## First-order Hartree shift in a symmetric double-gate film

**Result.** An undoped film $0<z<t$ has permittivity $\varepsilon$, hard walls and equal gate fields on both sides. Its sheet density $N$ occupies the ground sine subband. In the Hartree approximation, to first order in $N$, the subband bottom above the band edge at the surface is

$$E=E_1+C\,\frac{q^2Nt}{\varepsilon},\qquad E_1=\frac{\pi^2\hbar^2}{2m_zt^2},\qquad C=\frac1{12}+\frac5{8\pi^2}.$$

Here $q>0$ is the elementary charge, $m_z$ is the mass normal to the film, and $U(z)$ is the electron's Hartree potential energy, with $U(0)=U(t)=0$. The premise is $\langle U\rangle\ll E_3-E_1=8E_1$, where $E_n=n^2E_1$ are the levels of the empty film. The third level enters because $U$ is even about mid-film and so couples the ground state to odd $n$ alone.

### Wrong attempt

**This attempt is wrong.** The electrons repel one another, and $\langle U\rangle$ summed over all of them counts each pair twice. The level therefore receives half:

$$E_{\text{wrong}}=E_1+\tfrac12\langle U\rangle=E_1+\frac C2\,\frac{q^2Nt}{\varepsilon}.$$

### Symptom

Hold both surfaces at zero potential and keep the sine orbital fixed. The field energy per area in the film is

$$\frac{\varepsilon}{2q^2}\int_0^t\left(\frac{dU}{dz}\right)^2dz=\frac C2\,\frac{q^2N^2t}{\varepsilon}.$$

Without in-plane kinetic energy, the total per area is thus

$$w(N)=NE_1+\frac C2\,\frac{q^2N^2t}{\varepsilon}.$$

An electron added at the subband bottom costs

$$\frac{dw}{dN}=E_1+C\,\frac{q^2Nt}{\varepsilon}.$$

The attempt gives $w/N$, the mean energy per electron, instead of this cost.

### Faulty line

The fault is $E_{\text{wrong}}=E_1+\tfrac12\langle U\rangle$. The factor $\tfrac12$ removes double counting from a sum over all electrons. A level belongs to one electron, which feels the whole of $U$.

### Mended derivation

With $\psi=\sqrt{2/t}\,\sin(\pi z/t)$, Poisson's equation for the electron energy reads

$$\frac{d^2U}{dz^2}=-\frac{q^2N}{\varepsilon}\,\psi^2=-\frac{q^2N}{\varepsilon t}\left(1-\cos\frac{2\pi z}{t}\right).$$

Two integrations with $U(0)=U(t)=0$ give

$$U=\frac{q^2N}{\varepsilon t}\left[\frac{z(t-z)}2+\frac{t^2}{2\pi^2}\sin^2\frac{\pi z}{t}\right].$$

The averages over $\psi^2$ are

$$\langle z(t-z)\rangle=t^2\left(\frac16+\frac1{2\pi^2}\right),\qquad \left\langle\sin^2\frac{\pi z}{t}\right\rangle=\frac34.$$

Hence

$$\langle U\rangle=\frac{q^2Nt}{\varepsilon}\left(\frac1{12}+\frac1{4\pi^2}+\frac3{8\pi^2}\right)=C\,\frac{q^2Nt}{\varepsilon}.$$

First-order perturbation theory for the one-electron Hamiltonian adds $\langle U\rangle$ in full, so $E=E_1+\langle U\rangle$. The change of $\psi$ is itself of order $N$ and alters the level from order $N^2$ onward.

### Size of the error

Take a model silicon film with $t=$ 2.5 nm, $N=$ 5 × 10¹² cm$^{-2}$ and an assumed mass $m_z=$ 0.9 $m_e$. Its relative permittivity is set to the bulk value 11.7 (300 K; compiled value, Ioffe Institute).

| Quantity | Value (meV) |
|---|---|
| $E_1$ | 66.8 |
| $\langle U\rangle$ | 28.4 |
| Correct level $E$ | 95.2 |
| Wrong level $E_{\text{wrong}}$ | 81.0 |

The ratio $\langle U\rangle/(E_3-E_1)$ is 0.0530. The slip puts the model's level too low by 14.2 meV, which is 14.9 % of the correct level.

The correct level $E$ is compared with $E_{\text{wrong}}$ and the empty-film level $E_1$ as the thickness $t$ varies, with $N=$ 5 × 10¹² cm$^{-2}$, $m_z=$ 0.9 $m_e$ and relative permittivity 11.7 held fixed. All three levels fall as the film thickens over this range, but the gap between the correct and the wrong level widens.

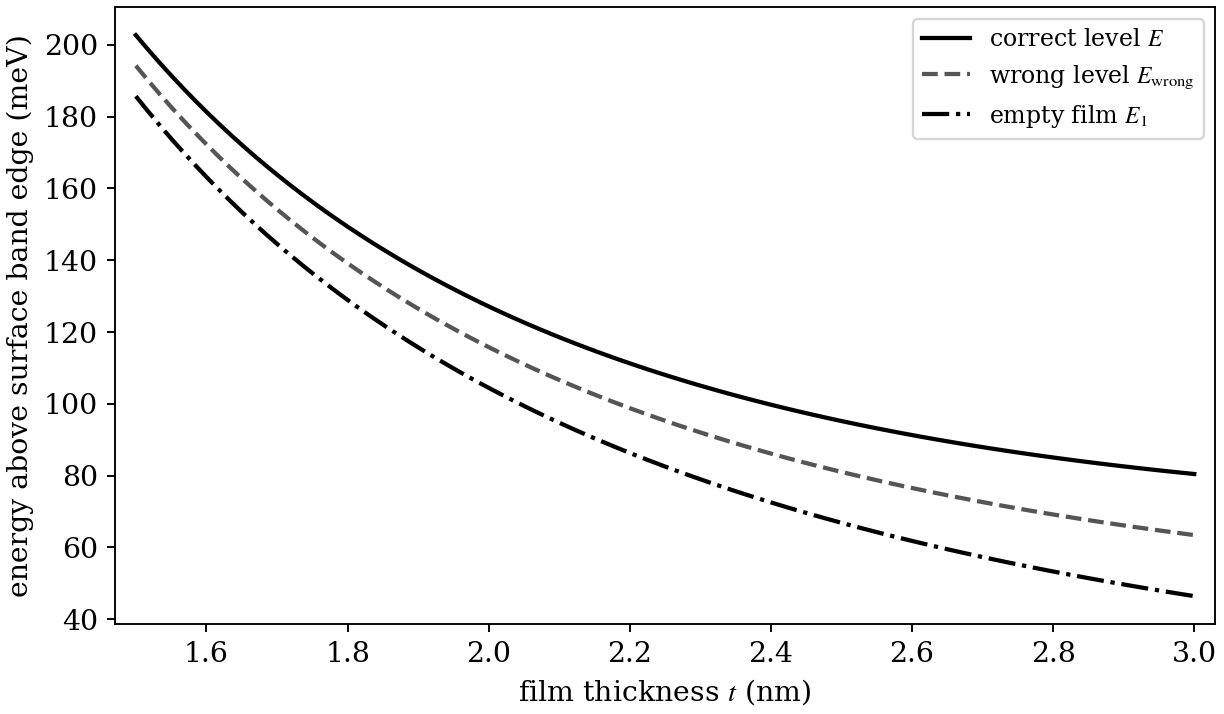

